# Weighted-density exchange with one electron per spin: limits and scaling

## Conventions

I use hartree atomic units and treat exchange without correlation. With $u=|\mathbf r-\mathbf r'|$, the weighted density approximation (WDA) is

$$E_x=\sum_\sigma\int n_\sigma\,\varepsilon_\sigma\,d^3r,\qquad \varepsilon_\sigma(\mathbf r)=\frac12\int\frac{n_\sigma(\mathbf r')\,G(u;\bar n_\sigma(\mathbf r))}{u}\,d^3r' .$$

At each point the weighted density $\bar n_\sigma$ is fixed by the sum rule

$$\int n_\sigma(\mathbf r')\,G(u;\bar n_\sigma(\mathbf r))\,d^3r'=-1 .$$

I take the same-spin hole of the uniform gas,

$$G=-g(ku),\qquad k=(6\pi^2\bar n_\sigma)^{1/3},\qquad g(y)=\frac{9(\sin y-y\cos y)^2}{y^6}.$$

This is the average of $e^{i(\mathbf q_1-\mathbf q_2)\cdot\mathbf u}$ over two points in a Fermi sphere of radius $k$. Writing their separation as $2k\tau$ and using the overlap volume of two spheres, I get

$$g(y)=\int_0^1P(\tau)\,\frac{\sin 2y\tau}{2y\tau}\,d\tau,\qquad P=12\tau^2(1-\tau)^2(2+\tau).$$

Since $P$ is a probability density, $g(0)=1$ and $g<1$ for $y>0$. The Taylor bounds on the sine give

$$0\le g-1+\frac{y^2}{5}\le\frac{3y^4}{175}.$$

The local spin density approximation (LSD) follows on replacing $n_\sigma(\mathbf r')$ by $n_\sigma(\mathbf r)$ in both hole integrals. With $\int_0^\infty y^2g\,dy=3\pi/2$ and $\int_0^\infty yg\,dy=9/4$, this yields $k=k_F=(6\pi^2n_\sigma)^{1/3}$ and $\varepsilon^{\rm LSD}=-3k_F/4\pi$.

## One electron in a spin channel

Let $N=\int n_\sigma\,d^3r$. The sum rule can be rewritten as

$$\int n_\sigma(\mathbf r')\,[1-g(ku)]\,d^3r'=N-1 .$$

The left side vanishes at $k=0$ and is positive for $k>0$. For $N<1$ there is therefore no solution. For $N=1$ the solution is $k=0$ at every point, whatever the shape of the density. Then $\bar n_\sigma=0$, $G=-1$, the hole is $-n_\sigma(\mathbf r')$, and

$$E_{x,\sigma}=-J[n_\sigma],\qquad J[n]=\frac12\iint\frac{n(\mathbf r)\,n(\mathbf r')}{u}\,d^3r\,d^3r' .$$

The Fock exchange of a single occupied spin orbital $\phi$ is $-J[|\phi|^2]$. **WDA exchange is thus exact for one singly occupied orbital per spin.**

## Dimensional analysis

Under $n_\sigma(\mathbf r)\to\lambda^3n_\sigma(\lambda\mathbf r)$, the sum rule is solved by $\lambda k(\lambda\mathbf r)$, so $E_x\to\lambda E_x$. LSD scales identically. Their ratio can depend on shape and electron number, but it has no crossover in size.

I choose the model density

$$n_\sigma=\frac{N\zeta^3}{\pi}e^{-2\zeta r},$$

with $N$ continuous; at $N=1$ it is a 1s orbital density. The dimensionless variables are $N$, $x=\zeta r$ and $\kappa=k/\zeta$, and the radial probability is $p(x)=4x^2e^{-2x}$. By the shell theorem, the potential per electron is $\zeta v(x)$, with

$$v(x)=\frac{1-(1+x)e^{-2x}}{x},\qquad \int_0^\infty pv\,dx=\frac58 .$$

At $N=1$ this gives $E_{x,\sigma}=-5\zeta/16$: that is $-5/16$ hartree for hydrogen and $-5\zeta/8$ for a $1s^2$ ion.

For LSD, $k_F=\zeta(6\pi N)^{1/3}e^{-2x/3}$, and integration gives

$$E_{x,\sigma}^{\rm LSD}=-C\zeta N^{4/3},\qquad C=\frac{81}{128}\left(\frac{3}{4\pi^2}\right)^{1/3}.$$

For hydrogen LSD gives −0.2680 hartree against −0.3125 hartree, a shortfall of 14.2 % in magnitude. The uncancelled self-repulsion, $\Delta=5/16-C$, is 0.0445 hartree, or 1.21 eV.

## Small and large distance

At $N=1$ the two energies per electron are

$$\varepsilon^{\rm WDA}=-\frac\zeta2v(x),\qquad \varepsilon^{\rm LSD}=-\frac{3(6\pi)^{1/3}}{4\pi}\,\zeta\,e^{-2x/3}.$$

For $x\ll1$, WDA gives $-(\zeta/2)[1-2x^2/3+O(x^3)]$. LSD starts deeper, at −0.635 $\zeta$, with a linear correction factor $1-2x/3$ inherited from the density cusp.

For $x\gg1$, WDA tends to $-1/(2r)$ with relative correction $-(1+x)e^{-2x}$, because its hole stays on the atom. LSD decays exponentially and becomes the shallower of the two.

Equating them, I find a crossover at $x_c$ = 0.552, a sphere holding 10.0 % of the electron. For hydrogen the inside contributes −0.00278 hartree to $\Delta$ and the outside 0.0472 hartree. The shortfall thus comes from the outer region and is partly offset by the inner one.

## Slightly more than one electron

Set $N=1+\delta$ with $0<\delta\ll1$, and let $m_j(x)=\zeta^j\langle u^j\rangle$, averaged over $\mathbf r'$ with weight $n_\sigma/N$. The angular averages of $u$ and $u^2$ are $r_>+r_<^2/(3r_>)$ and $r^2+r'^2$, where $r_>$ and $r_<$ are the larger and smaller radius. Hence

$$m_1=x+\frac1x-\left(\frac1x+\frac12\right)e^{-2x},\qquad m_2=x^2+3 .$$

The sum rule becomes $N[1-\kappa^2m_2/5+O(\kappa^4m_4)]=1$. The root that grows from zero is

$$\kappa^2=\frac{5\delta}{x^2+3}\,[1+O(\delta)],$$

so $\bar n_\sigma$ switches on as $\delta^{3/2}$. The expansion is uniform in $x$, because $m_4/m_2^2$ is continuous and tends to 1 at large distance. Inserting the root gives

$$\varepsilon^{\rm WDA}=-\frac\zeta2\left[v+\delta\left(v-\frac{m_1}{m_2}\right)+O(\delta^2)\right],$$

$$E_{x,\sigma}=-\frac{5\zeta}{16}\left[1+\left(2-\frac{8A}{5}\right)\delta+O(\delta^2)\right],\qquad A=\int_0^\infty p\,\frac{m_1}{m_2}\,dx .$$

Quadrature gives $A$ = 0.4033. The logarithmic slope $d\ln|E_{x,\sigma}|/d\ln N$ at $N=1^+$ is then 1.355, above the LSD value $4/3$. For this density the relative gap between the functionals initially widens as charge is added.

## Any electron number, at the nucleus

At $x=0$ I can follow the whole range $N\ge1$. Define $s=\langle g\rangle$ and $w=\langle g/u\rangle/\zeta$, so that the sum rule is $Ns=1$ and $\varepsilon^{\rm WDA}(0)=-N\zeta w/2$. At wave number $2k\tau$, the Fourier transforms of $n_\sigma/N$ and $n_\sigma/(N\zeta r)$ are $(1+\kappa^2\tau^2)^{-2}$ and $(1+\kappa^2\tau^2)^{-1}$. Averaging them over $P$, with $L=\ln(1+\kappa^2)$, I obtain

$$s=\frac{12}{\kappa^3}\left[\arctan\kappa+\frac1\kappa-\left(\frac{3}{2\kappa}+\frac1{\kappa^3}\right)L\right],$$

$$w=\frac{9}{\kappa^2}\left[1-\frac{8\arctan\kappa}{3\kappa}-\frac{2}{3\kappa^2}+\left(\frac2{\kappa^2}+\frac{2}{3\kappa^4}\right)L\right].$$

The integral form shows that $s$ falls monotonically from 1 to 0, so each $N\ge1$ has one root. Both functions have branch points at $\kappa=\pm i$, and their small-$\kappa$ series have unit radius of convergence. I place the end of the one-electron regime there, at $N=1/(3\pi+12-30\ln2)$ = 1.59.

For $\kappa\gg1$,

$$s=\frac{6\pi}{\kappa^3}\left[1-\frac{6\ln\kappa}{\pi\kappa}+\dots\right],\qquad w=\frac9{\kappa^2}\left[1-\frac{4\pi}{3\kappa}+\dots\right].$$

With $\kappa_F=(6\pi N)^{1/3}$, the sum rule gives

$$\frac{\bar n_\sigma(0)}{n_\sigma(0)}=\frac{\kappa^3}{\kappa_F^3}\simeq1-\frac{6\ln\kappa_F}{\pi\kappa_F},$$

$$R\equiv\frac{\varepsilon^{\rm WDA}(0)}{\varepsilon^{\rm LSD}(0)}=\frac{\kappa_F^2w}{9}\simeq1+\frac{4}{\pi\kappa_F}\left(\ln\kappa_F-\frac{\pi^2}{3}\right),$$

both with remainders of order $\kappa_F^{-2}\ln^2\kappa_F$. At the nucleus LSD is therefore recovered as $N^{-1/3}\ln N$, with $R$ approaching 1 from above. The closed forms give:

| $\kappa$ | $N$ | $\bar n_\sigma(0)/n_\sigma(0)$ | $R$ |
|---|---|---|---|
| 0 | 1 | 0 | 0.787 |
| 0.1 | 1.006 | 5.27 × 10⁻⁵ | 0.788 |
| 1 | 1.586 | 0.0334 | 0.841 |
| 10 | 95.3 | 0.557 | 1.025 |
| 100 | 5.82 × 10⁴ | 0.912 | 1.021 |

The ratio crosses 1 at $N$ = 23.5, where $\bar n_\sigma(0)/n_\sigma(0)$ is still 0.396. Equal energies per electron there do not mean that the weighted density has become the local one.

The plot below shows $R$ and $\bar n_\sigma(0)/n_\sigma(0)$ against $N$ for the exponential density, with $\kappa$ fixed by $Ns=1$; neither ratio depends on $\zeta$. Up to $\kappa=1$ both stay near their one-electron values, after which $R$ overshoots 1 and returns slowly from a shallow maximum. The density ratio rises much more gradually and is still only 0.912 at $N$ = 5.82 × 10⁴.

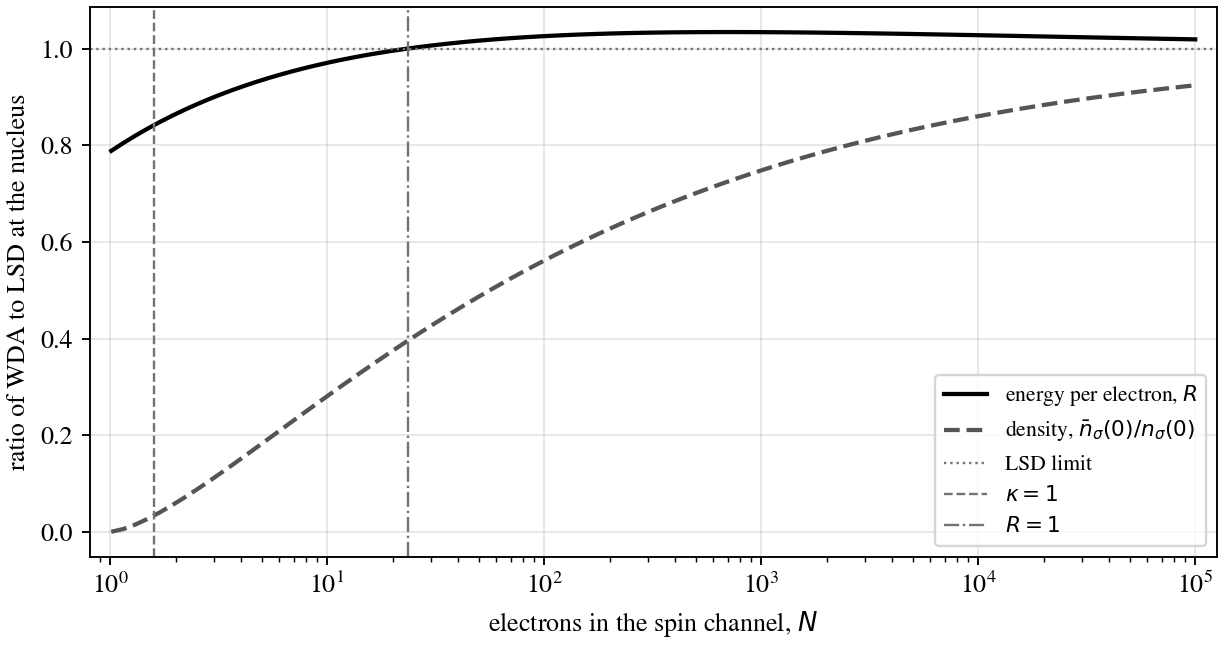

## Small and large nuclear charge

Finally I let a nucleus of charge $Z$ select $\zeta$, for $\nu=1$ electron or $\nu=2$ electrons of opposite spin in the exponential orbital. The kinetic, nuclear and Hartree energies are $\nu\zeta^2/2$, $-\nu Z\zeta$ and $5\nu^2\zeta/16$. With $Z^*=Z-5(\nu-1)/16$, adding exchange gives

$$E^{\rm WDA}=\nu\left(\frac{\zeta^2}{2}-Z^*\zeta\right),\qquad E^{\rm LSD}=E^{\rm WDA}+\nu\Delta\zeta .$$

For $Z^*>\Delta$ the minima lie at $\zeta=Z^*$ and $\zeta=Z^*-\Delta$, with energies $-\nu\zeta^2/2$. Within this trial family LSD loses the fraction

$$f=\frac{2\Delta}{Z^*}-\frac{\Delta^2}{Z^{*2}}$$

of the total binding energy. At large $Z$, $f\simeq2\Delta/Z$, although the fractional exchange error at fixed density is independent of $Z$. As $Z^*$ decreases to $\Delta$, the LSD minimum moves to $\zeta=0$ and $f\to1$, whereas the WDA minimum survives down to $Z^*=0$.

In the table both exchange energies, in hartree, are evaluated at $\zeta=Z^*$, while $f$ compares the separate minima.

| System | $Z^*$ | $E_x^{\rm WDA}$ | $E_x^{\rm LSD}$ | $f$ (%) |
|---|---|---|---|---|
| H | 1 | −0.3125 | −0.2680 | 8.69 |
| H⁻ | 11/16 | −0.4297 | −0.3686 | 12.5 |
| Li⁺ | 43/16 | −1.6797 | −1.4407 | 3.28 |

For hydrogen, LSD expands the orbital to $\zeta$ = 0.9555 and gives a total energy of −0.4565 hartree. WDA cancels the Hartree term and returns $\zeta=1$ and $-1/2$ hartree.